The Gilbert damping $\alpha$ of a perpendicular magnet can be obtained from its ringing after a current step. The example is a numerical solution of the Landau–Lifshitz–Gilbert equation for a single rigid spin at zero temperature. The easy axis is $z$; the current and a constant bias field $B_x$ lie along $x$. The current exerts a damping-like spin-orbit torque with injected moment along $-y$, and $m_x$ is the $x$ component of the unit magnetization.

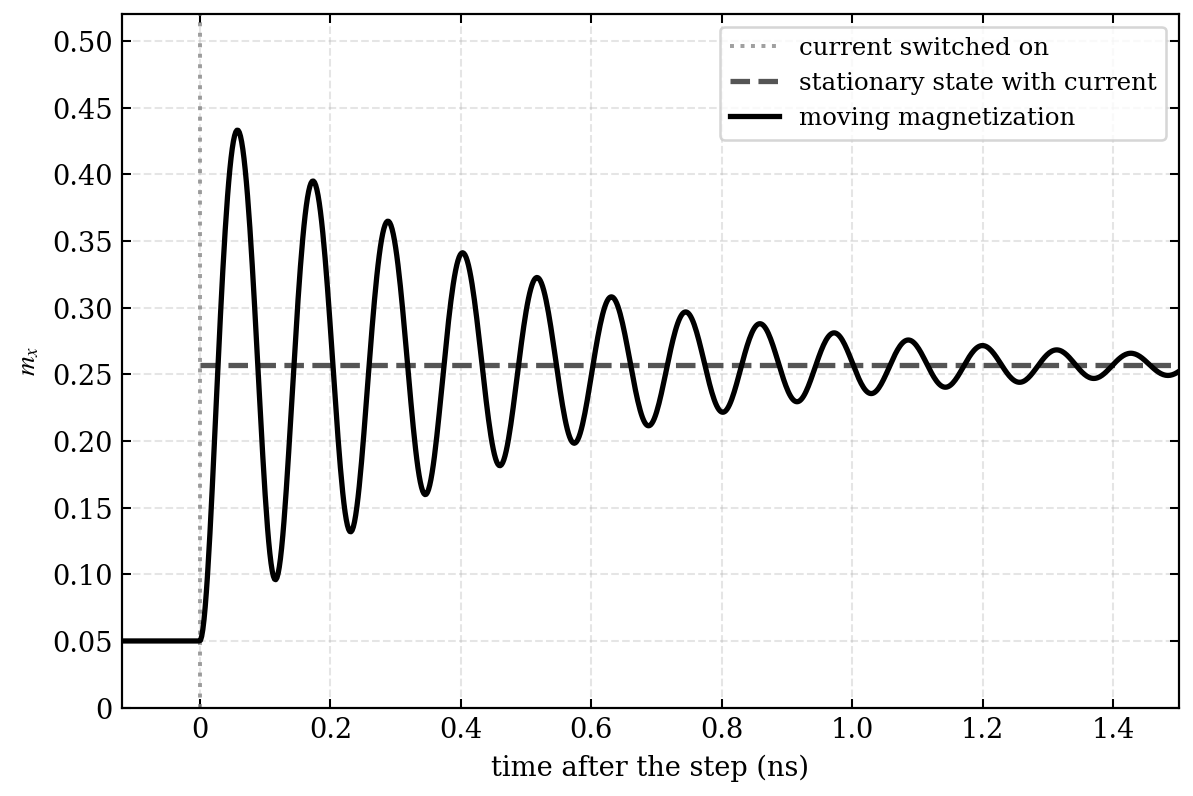

For weak damping, the logarithmic decrement per period of small oscillations is

$$
\delta=2\pi\alpha\,\frac{(A+\lambda)/2}{\sqrt{A\lambda}},
$$

where $A=\cos2\theta+h\sin\theta$ and $\lambda=\cos^2\theta+h\sin\theta$ are the stiffnesses within and out of the $xz$ plane, in units of the anisotropy field $B_K$. Both follow from the two flat levels in the figure: the solid line before the step gives $h=B_x/B_K$, and the dashed line gives $\sin\theta$, with $\theta$ the stationary tilt from $z$. The results, $A\approx0.88$ and $\lambda\approx0.95$, are so similar that their arithmetic and geometric means differ by less than 0.1%. Hence $\delta\approx2\pi\alpha$.

The crest just below $m_x=0.40$ rises about 0.14 above the dashed line; the crest just above 0.30 rises about 0.05. With $n$ the number of periods counted between them,

$$
\alpha\approx\frac{\ln(0.14/0.05)}{2\pi n}\approx0.04.
$$

Neither the time scale nor the absolute value of $B_K$ is needed.

Although the torque is called damping-like, it does not alter this decrement through linear antidamping: the injected moment is perpendicular to the stationary magnetization. The torque shifts the level about which the spin rings, while the decay still measures $\alpha$. A field along $y$ would remove this separation. It would tilt the stationary magnetization out of the $xz$ plane, and the torque would then add to or subtract from the damping.